Satellite decay in an intermixing Sb2Te3/Bi2Te3 superlattice: one mode, four planes

I want the decay law of the first-order X-ray satellite from a model small enough to sum by hand. One composition mode carries the diffusion, and four scattering planes carry the diffraction.

Model and conventions

Let x(z,t) be the Bi fraction on the sites shared by Bi and Sb, with z along the stacking direction in the mean, unstrained stack. I take a constant interdiffusivity D and a fixed period P, so that

  ∂x/∂t = D ∂²x/∂z².

The starting profile is a single harmonic about the mean 1/2:

  x(z,0) = 1/2 + A₀ cos(qz),  q = 2π/P,  0 < A₀ ≤ 1/2.

For the diffraction I put four planes in each period, at z_j = jc with j = 0, 1, 2, 3, so P = 4c. Plane j scatters with amplitude f̄ + f₁(x_j − 1/2), where f̄ and f₁ are real, nonzero and constant in time. For c I use the compiled Bi2Te3 lattice constant, 30.497 Å (Xin Luo 2012), and I assume that it is also the mean repeat of the whole stack. This gives P = 12.2 nm.

Step 1: the mode

Two derivatives of cos(qz) return −q² cos(qz). The profile therefore keeps its shape, and its amplitude obeys dA/dt = −Dq²A:

  A(t) = A₀ exp(−Dq²t).

Step 2: the four planes

I look at the satellite on the low side of the l-th reflection of the plane stack, Q = 2πl/c − q, with l a positive integer. Since qc = π/2, the phase factor per plane is exp(−iQc) = i. The composition deviations on the four planes are A, 0, −A, 0. With the planes held at jc, one period scatters

  F = (f̄ + f₁A) + i f̄ − (f̄ − f₁A) − i f̄ = 2f₁A.

The mean amplitude f̄ has cancelled. Successive periods add in phase because QP is a multiple of 2π, so N identical periods multiply the intensity by N². With N and the incident beam unchanged,

  I(t)/I(0) = [A(t)/A₀]² = exp(−2Dq²t) = exp(−8π²Dt/P²).

In this rigid-plane model the law holds for every allowed A₀. The squaring supplies a factor 2 in the exponent: if I read the slope of ln I as −Dq², I would report twice the true D.

Numbers

I assume D = 10⁻¹⁸ cm²/s for the model and anneal for t = 10000 s. Then

  Dq²t = 0.265
  A(t)/A₀ = 0.767
  I(t)/I(0) = 0.588
  time for I to fall to 1/e: 1.88 × 10⁴ s
  time for I to halve: 1.31 × 10⁴ s

Both times scale as P²/D, so doubling the period at the same D makes them four times longer.

Step 3: where "weak" enters

The general statement asks for a weak modulation, but my rigid planes did not need one. To find out why, I let the planes move. Suppose the local strain along z follows the composition at once and linearly, du/dz = η(x − 1/2). Choosing the periodic displacement with zero mean, I get

  u(z) = (ηA/q) sin(qz).

The four displacements are 0, B, 0, −B with B = ηA/q. Planes 0 and 2 contribute 2f₁A as before. Planes 1 and 3 contribute

  i f̄ exp(−iQB) − i f̄ exp(iQB) = 2f̄ sin(QB).

Because Q = (4l − 1)q, the argument is QB = κA with κ = (4l − 1)η. Hence

  F = 2f₁A + 2f̄ sin(κA).

The diffusion mode is still a pure exponential, but the satellite amplitude is no longer proportional to it. Write r = f₁/f̄ and take r and κ positive. For κA₀ ≪ 1 the sine becomes κA, so F = 2(f₁ + f̄κ)A and the exponential law returns. The next term of the sine gives

  I(t)/I(0) ≈ E [1 + κ³A₀²(1 − E)/(3(r + κ))],  E = exp(−8π²Dt/P²).

The correction is positive and quadratic in A₀. "Weak" therefore means a small phase shift κA₀. It is a condition on the diffraction, while the diffusion equation with constant D is linear at any amplitude.

For numbers I assume η = 0.02 and r = 0.2, and choose l = 15, which makes κ = 1.18. The table uses the full sine, with the same D and t as above. D_app is the diffusivity I would extract by forcing the exponential law on the two intensities.

  A₀ | I(t)/I(0) | D_app/D
  0.4 | 0.60396 | 0.95035
  0.1 | 0.58922 | 0.99692
  0.02 | 0.58830 | 0.99988
  exponential law | 0.58826 | 1

Down the table the intensity ratio falls towards the exponential value. At A₀ = 0.4 the moving planes make the satellite fade more slowly than E, and I would underestimate D.

The plot below shows D_app/D from the full sine against A₀ for three reflection orders l, with η = 0.02, r = 0.2, D = 10⁻¹⁸ cm²/s and t = 10000 s held fixed. All three curves approach the exponential law as A₀ → 0. At a given A₀ the error grows with l, because κ = (4l − 1)η does.

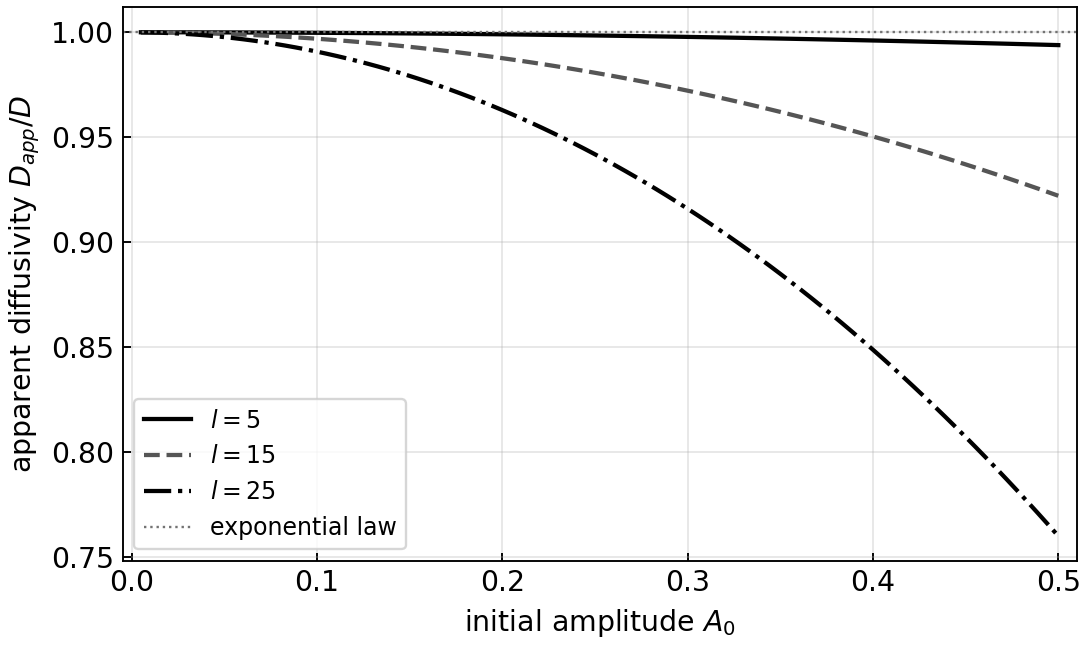

Step 4: comparison with a general profile

For any periodic profile, smooth at t > 0, define the first Fourier coefficient

  c₁(t) = (1/P) ∫₀ᴾ x(z,t) exp(−iqz) dz.

I insert the diffusion equation and integrate by parts twice. The boundary terms cancel by periodicity, leaving dc₁/dt = −Dq²c₁. If the modulation is weak enough for F to be linear in it, and if the satellite collects the first harmonic alone, then F = S c₁ with a constant S. Squaring the modulus gives exp(−8π²Dt/P²) again. My model is the case c₁ = A/2 and S = 4(f₁ + f̄κ).

The condition on the harmonics matters with four planes. Suppose I add A₃ cos(3qz) to the starting profile and return to rigid planes. At z_j the functions cos(3qz) and cos(qz) take the same values, so the third harmonic folds into the same satellite. It decays nine times faster in amplitude, which gives

  F = 2f₁[A₀ exp(−Dq²t) + A₃ exp(−9Dq²t)].

With ρ = A₃/A₀ the logarithmic slope is

  −d ln I/dt = 2Dq² [1 + 9ρ exp(−8Dq²t)]/[1 + ρ exp(−8Dq²t)].

For ρ > 0 the early decay is faster than the single-mode law. As t grows, the bracketed ratio tends to 1 and the slope settles at 8π²D/P². With rigid planes, a single-harmonic start or the late slope lets me read D directly from the single-mode law.

Result

For constant D and fixed P, a single composition harmonic on rigid planes gives I(t) = I(0) exp(−8π²Dt/P²) at every allowed amplitude. When the planes also shift with composition, the same law is the limit κA₀ → 0.